\section*{Office hours: where do the corners of the wire go?}

\textbf{Student.} For a wire of perimeter $P$ and cross-section $A$, thick compared with the phonon mean free path $\Lambda$, I have
\begin{equation}
\frac{k}{k_0}=1-\frac{3}{16}(1-p)\,\frac{\Lambda P}{A},
\label{eq:thick}
\end{equation}
with $k_0$ the bulk conductivity and $p$ the fraction of phonons reflected specularly. My wire is a triangle. The formula knows its perimeter and area, but not its corners.

\textbf{Lecturer.} They were assumed away. Take steady heat flow along the axis $z$, a temperature that depends on $z$ alone, and isotropic phonons with a single $\Lambda$ in the relaxation-time approximation. Let $f$ be the deviation from local equilibrium divided by its bulk value for the same direction, and $l$ the path length back to the last wall. Along a trajectory the Boltzmann equation reads
\begin{equation}
\Lambda\,\frac{df}{dl}=1-f .
\end{equation}
The deviation is odd in $v_z$, so its sum over the arriving phonons vanishes and the diffuse part leaves with $f=0$. The specular part keeps $v_z$ and the $f$ it arrived with. If that is 1, then $f=1-(1-p)e^{-l/\Lambda}$.

\textbf{Student.} That ``if'' carries a lot of weight.

\textbf{Lecturer.} It is the assumption: each wall acts as an infinite plane, with no other wall within reach. It enters again in the average
\begin{equation}
\frac{k}{k_0}=\frac{3}{4\pi A}\int dA\int d\Omega\,\cos^2\theta\; f ,
\label{eq:avg}
\end{equation}
where $\theta$ is the angle to the axis. Phonons leaving a wall element $ds$ at cosine $\mu$ to the inward normal cover the area $dA=\mu\,ds\,dl$. Letting $l$ run to infinity gives $\int_0^\infty e^{-l/\Lambda}dl=\Lambda$. With $\int_{\mu>0}\mu\cos^2\theta\,d\Omega=\pi/4$, equation \eqref{eq:thick} follows.

\textbf{Student.} But if the triangle is large, the next wall is far away. Shouldn't the error be exponentially small?

\textbf{Lecturer.} Not near a vertex, where some chords are shorter than any $\Lambda$ you name. Let us drop the assumption for diffuse walls, $p=0$, and an equilateral triangle of height $h$. Fix a direction and shift the triangle by $s$ along its in-plane part. The points whose in-plane distance back to the wall exceeds $s$ form the overlap of the triangle with its shifted copy. That overlap is a similar triangle, scaled by $1-s/M$, where $M$ is the longest chord in this direction. Its share of the area is $(1-s/M)^2$, so $s$ has the density $(2/M)(1-s/M)$. With $l=s/\sin\theta$ and $x=\Lambda\sin\theta/M$,
\begin{equation}
\left\langle e^{-l/\Lambda}\right\rangle
=\int_0^M\frac{2}{M}\left(1-\frac{s}{M}\right)e^{-s/(\Lambda\sin\theta)}\,ds
=2x-2x^2+2x^2e^{-1/x}.
\label{eq:tri}
\end{equation}

\textbf{Student.} Where is the old formula in there?

\textbf{Lecturer.} In $2x$. You get it by freezing the density at its wall value $2/M$ and integrating to infinity. For the angles, the longest chord passes through a vertex, so $M=h/\cos\varphi$, with $\varphi$ measured from the altitude and $|\varphi|\le\pi/6$. Six such sectors fill the circle. Putting \eqref{eq:tri} into \eqref{eq:avg} gives
\begin{equation}
\frac{k}{k_0}=1-\frac{9}{8}\,\frac{\Lambda}{h}
+\left(\frac{2}{5}+\frac{3\sqrt3}{5\pi}\right)\frac{\Lambda^2}{h^2}-R .
\label{eq:result}
\end{equation}
The linear term is \eqref{eq:thick} with $P/A=6/h$. Since $x\le\Lambda/h$, the remainder $R$ is positive and at most $e^{-h/\Lambda}$ times the quadratic term.

\textbf{Student.} A plus sign? I expected corners to hurt the conductivity further.

\textbf{Lecturer.} The plane-wall integral follows each phonon beyond the end of its chord and charges the wire for losses outside it. The quadratic term refunds them.

\textbf{Student.} Is the refund worth having for a triangular InAs nanowire at 100 K?

\textbf{Lecturer.} Material and temperature enter \eqref{eq:result} through $\Lambda$. Model the wire with a side of 300 nm, diffuse walls and an assumed mean free path of 60 nm. Then $h$ is 260 nm, and:
\begin{itemize}
\item the linear term removes 0.260 from $k/k_0$, leaving 0.740;
\item the corner term returns 0.0390, which is 15\% of that loss, and gives 0.779;
\item $R$ is at most 0.051\% of $k_0$ when divided out, by the bound above.
\end{itemize}

\textbf{Student.} So I could still use the linear formula and accept a small error.

\textbf{Lecturer.} Try it backwards. Integrating \eqref{eq:tri} over the angles numerically, with $R$ included, gives $k/k_0$ = 0.779. Feed that ratio to the linear formula and it returns a mean free path of 51.0 nm, where the model has 60 nm. The missing corners have become a shorter $\Lambda$.

Reading the mean free path back from a given $k/k_0$ means moving at constant height from the full result to the linear formula, both plotted here against $\Lambda$ for diffuse walls and a side of 300 nm. The horizontal line at 0.779 meets the full curve at 60 nm, but the linear one already at 51.0 nm. The two curves separate further as $\Lambda$ grows, so the same reading goes wrong by more in a wire with a longer mean free path.

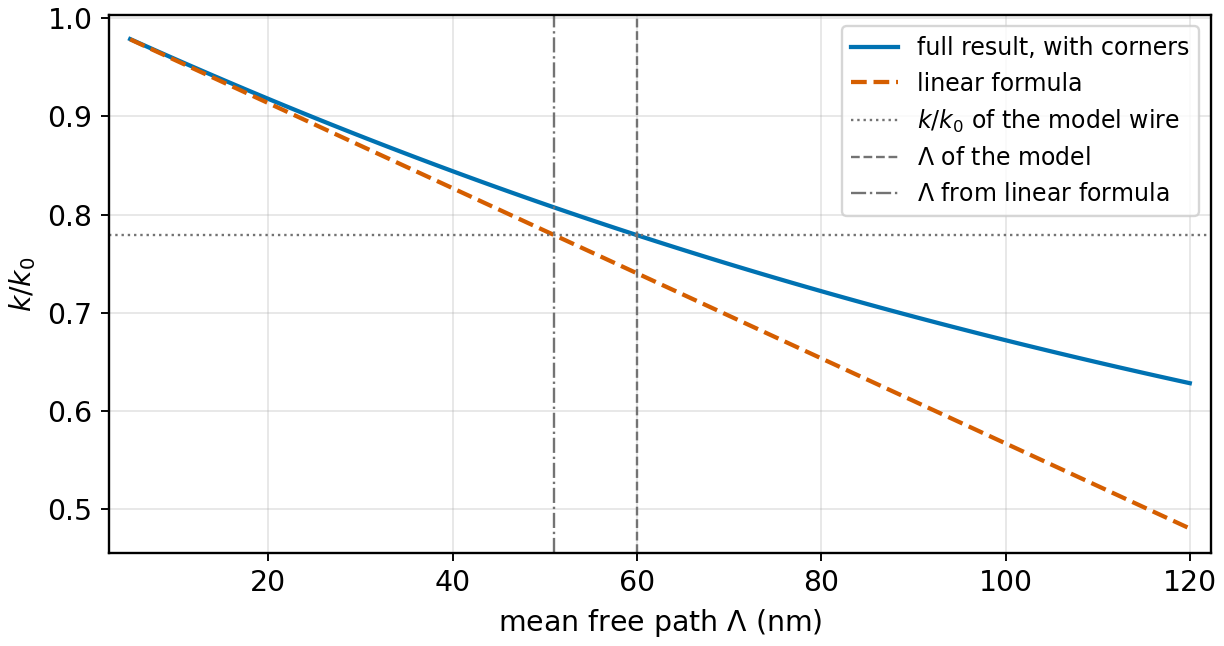

